\section*{Where does a gas-filled pore in molten frit stop shrinking?}

\textbf{Question.} I have a spherical pore of radius 3~$\mu$m in a molten lead borate frit. It is at rest under nitrogen at 1~bar. I now raise the nitrogen to 3~bar and hold the temperature. The gas in the pore does not dissolve in the melt. For the surface tension I use an assumed value of 0.2~N/m.

Boyle's law with the two ambient pressures would give a final radius of 2.08~$\mu$m. Does the pore stop there, does it stop earlier, or does it close? And what would it do if I pumped the chamber to vacuum instead?

\section*{Answer}

It stops earlier, at 2.38~$\mu$m in this model, and it does not close. Boyle's law has to be applied to the pressure \emph{inside} the pore, which at rest exceeds the ambient pressure by the capillary term.

Let $p_0$ be the absolute gas pressure in the pore at radius $r_0$, $p_a$ the new ambient pressure, and $\gamma$ the surface tension. The arrest radius $r_*$ is the positive root of
\begin{equation}
p_0\left(\frac{r_0}{r_*}\right)^3 = p_a+\frac{2\gamma}{r_*}.
\label{eq:arrest}
\end{equation}
In vacuum, $p_a=0$, this becomes
\begin{equation}
r_* = r_0\sqrt{\frac{p_0r_0}{2\gamma}} ,
\label{eq:vac}
\end{equation}
which is larger than $r_0$ if $p_0>2\gamma/r_0$.

\subsection*{Your numbers}

Your pore was at rest at the old ambient pressure $p_1$, so
\begin{equation}
p_0=p_1+\frac{2\gamma}{r_0}.
\label{eq:start}
\end{equation}
This gives $p_0=$ 2.33~bar. Equation \eqref{eq:arrest} with $p_a=$ 3~bar then gives $r_*=$ 2.38~$\mu$m. The gas pressure at arrest is 4.68~bar, and the pore keeps a fraction 0.498 of its initial volume.

To see why your estimate is too small, put $r=zr_0$ with $z^3=p_1/p_a$. At that radius the gas pressure exceeds the pressure needed for balance by
\begin{equation}
\frac{p_0}{z^3}-p_a-\frac{2\gamma}{zr_0}
=\frac{2\gamma}{r_0}\left(\frac{1}{z^3}-\frac{1}{z}\right),
\end{equation}
which is positive for $z<1$. A pore of that size would grow back.

If you pump to vacuum instead, equation \eqref{eq:start} gives $p_0>2\gamma/r_0$, so the pore grows. Equation \eqref{eq:vac} puts its arrest at 3.97~$\mu$m.

The gas-pressure curve crosses each balance curve once, at the arrest radius. Plotted against the pore radius $r$ are the gas pressure $p_0(r_0/r)^3$ and the pressure $p_a+2\gamma/r$ needed for balance, for $p_a=$ 3~bar and for vacuum, with $r_0=$ 3~$\mu$m, $p_1=$ 1~bar and $\gamma=$ 0.2~N/m held fixed. At your Boyle estimate, the vertical line, the gas pressure lies above the balance curve for the raised nitrogen pressure, so a pore of that size would grow back.

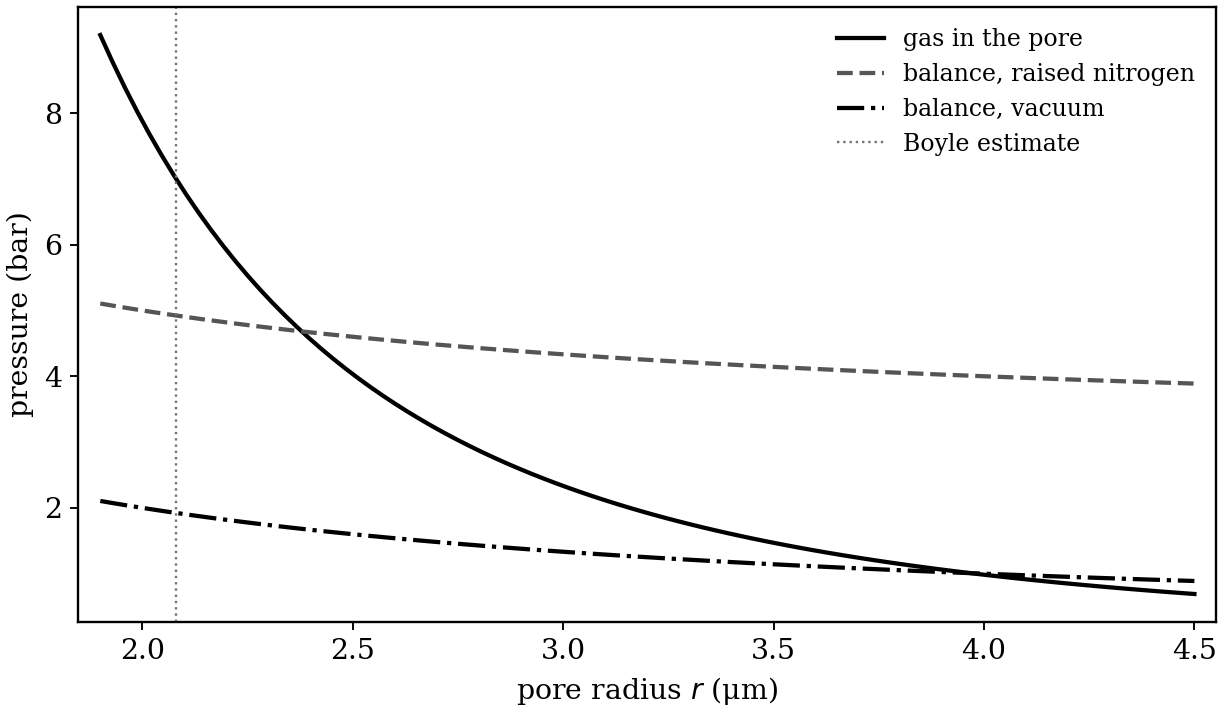

Here are two derivations of \eqref{eq:arrest}. The first follows the flow of the melt, the second compares free energies.

\subsection*{Derivation 1: the flow around the pore}

Let $R(t)$ be the pore radius and $r$ the distance from its centre. The melt is incompressible, so the same volume flux crosses every sphere around the pore:
\begin{equation}
u(r)=\frac{R^2\dot R}{r^2}.
\end{equation}
This velocity is the gradient of $-R^2\dot R/r$, which satisfies Laplace's equation. Hence $\nabla^2\mathbf u=0$. The creeping-flow equation $\nabla p=\eta\nabla^2\mathbf u$, with $\eta$ the viscosity, then makes the pressure in the melt uniform. Far from the pore it equals $p_a$, so it equals $p_a$ everywhere in the melt.

The radial stress in the melt at the pore wall, counted positive in tension, is
\begin{equation}
\sigma_{rr}(R)=-p_a+2\eta\left.\frac{\partial u}{\partial r}\right|_{r=R}
=-p_a-\frac{4\eta\dot R}{R}.
\end{equation}
With gas pressure $p_g$, the normal-stress condition at a spherical surface of tension $\gamma$ reads
\begin{equation}
p_g+\sigma_{rr}(R)=\frac{2\gamma}{R}.
\end{equation}
The amount of gas and its temperature are fixed, so the ideal gas law gives $p_g=p_0(r_0/R)^3$. Inserting this and solving for $\dot R$,
\begin{equation}
\dot R=\frac{1}{4\eta}\left(\frac{p_0r_0^3}{R^2}-p_aR-2\gamma\right)\equiv f(R).
\label{eq:motion}
\end{equation}

Now read off where the motion ends. The slope
\begin{equation}
f'(R)=-\frac{1}{4\eta}\left(\frac{2p_0r_0^3}{R^3}+p_a\right)
\end{equation}
is negative for all $R>0$. As $R\to0$, $f\to+\infty$. As $R\to\infty$, $f\to-\infty$ if $p_a>0$, and $f\to-\gamma/(2\eta)$ if $p_a=0$. So $f$ has exactly one zero $r_*$. Setting the bracket in \eqref{eq:motion} to zero and dividing by $r_*$ gives \eqref{eq:arrest}.

A smaller pore grows towards $r_*$ and a larger one shrinks towards it. The sign of $f(r_0)$ therefore gives the initial direction: growth if $p_0>p_a+2\gamma/r_0$, shrinkage if $p_0<p_a+2\gamma/r_0$. For $p_a=0$, multiplying \eqref{eq:arrest} by $r_*^3$ gives $p_0r_0^3=2\gamma r_*^2$, which is \eqref{eq:vac}.

The approach is asymptotic. Linearising \eqref{eq:motion} about $r_*$ and eliminating $p_0$ with \eqref{eq:arrest}, the remaining distance decays as $e^{-t/\tau}$ with
\begin{equation}
\tau=\frac{4\eta}{3p_a+4\gamma/r_*}.
\end{equation}
For an assumed viscosity of 1000~Pa\,s, $\tau$ is 3.24~ms at 3~bar. The viscosity sets the time scale and drops out of $r_*$.

\subsection*{Derivation 2: the minimum of the free energy}

Forget the flow and compare states at rest. At fixed temperature and fixed external pressure, the second law says that a closed system on which only the external pressure does work can lower $A=F+p_aV$ but cannot raise it, where $F$ is its Helmholtz energy and $V$ its total volume. Equilibrium is the minimum of $A$.

Take the pore gas, the melt and their interface as the system. When the pore goes from $r_0$ to $r$, three terms change.

\begin{itemize}
\item \textbf{Gas.} At constant temperature $dF=-p_g\,dV$. With $p_g=p_0(r_0/r')^3$ at radius $r'$,
\begin{equation}
\Delta F_{\mathrm{gas}}=-\int_{r_0}^{r}p_0\frac{r_0^3}{r'^3}\,4\pi r'^2\,dr'
=-4\pi p_0r_0^3\ln\frac{r}{r_0}.
\end{equation}
\item \textbf{Interface.} Its free energy changes by $4\pi\gamma(r^2-r_0^2)$.
\item \textbf{Surroundings.} The melt is incompressible, so the total volume changes by the change in pore volume. This contributes $\frac{4\pi}{3}p_a(r^3-r_0^3)$.
\end{itemize}

The sum is
\begin{equation}
\Delta A(r)=-4\pi p_0r_0^3\ln\frac{r}{r_0}
+4\pi\gamma(r^2-r_0^2)+\frac{4\pi}{3}p_a(r^3-r_0^3).
\end{equation}
Its derivative is
\begin{equation}
\frac{dA}{dr}=-4\pi r^2\left[p_0\left(\frac{r_0}{r}\right)^3-p_a-\frac{2\gamma}{r}\right],
\label{eq:slope}
\end{equation}
and setting it to zero gives \eqref{eq:arrest}.

To show that this point is the minimum, use $s=\ln(r/r_0)$ as the variable:
\begin{equation}
\frac{dA}{ds}=-4\pi p_0r_0^3+8\pi\gamma r^2+4\pi p_ar^3,
\qquad
\frac{d^2A}{ds^2}=16\pi\gamma r^2+12\pi p_ar^3>0.
\end{equation}
The first derivative rises steadily from $-4\pi p_0r_0^3$ at $r\to0$ to $+\infty$ at $r\to\infty$. It crosses zero once, from below, so $A$ has a single stationary point and this is its global minimum.

The logarithm also answers your question about closure: $A\to+\infty$ as $r\to0$, so a pore that keeps its gas cannot close. In vacuum, \eqref{eq:slope} is negative at $r_0$ if $p_0>2\gamma/r_0$, and growth then lowers $A$.

\subsection*{What each route assumes}

\textbf{Both routes} take one spherical pore with a fixed amount of ideal gas at a fixed temperature, an incompressible melt, and a constant $\gamma$. The ambient pressure is constant after the change, and the weight of the melt is left out.

\textbf{Derivation 1} also assumes a Newtonian melt that extends far beyond the pore, flow without inertia, and a uniform gas pressure without viscous stress in the gas. Here $\gamma$ enters as a mechanical tension. In return, the route gives the direction of motion and the time scale.

\textbf{Derivation 2} needs no viscosity and no flow field. It assumes that the melt can flow until equilibrium is reached, that it stores no elastic energy, and that the free energy of its other boundaries does not change. Here $\gamma$ enters as free energy per area. Enlarging the interface by $da$ costs $d(\gamma a)=\gamma\,da$ when $\gamma$ does not depend on the area $a$, so it equals the tension of the first route. This derivation gives the end point and no time scale.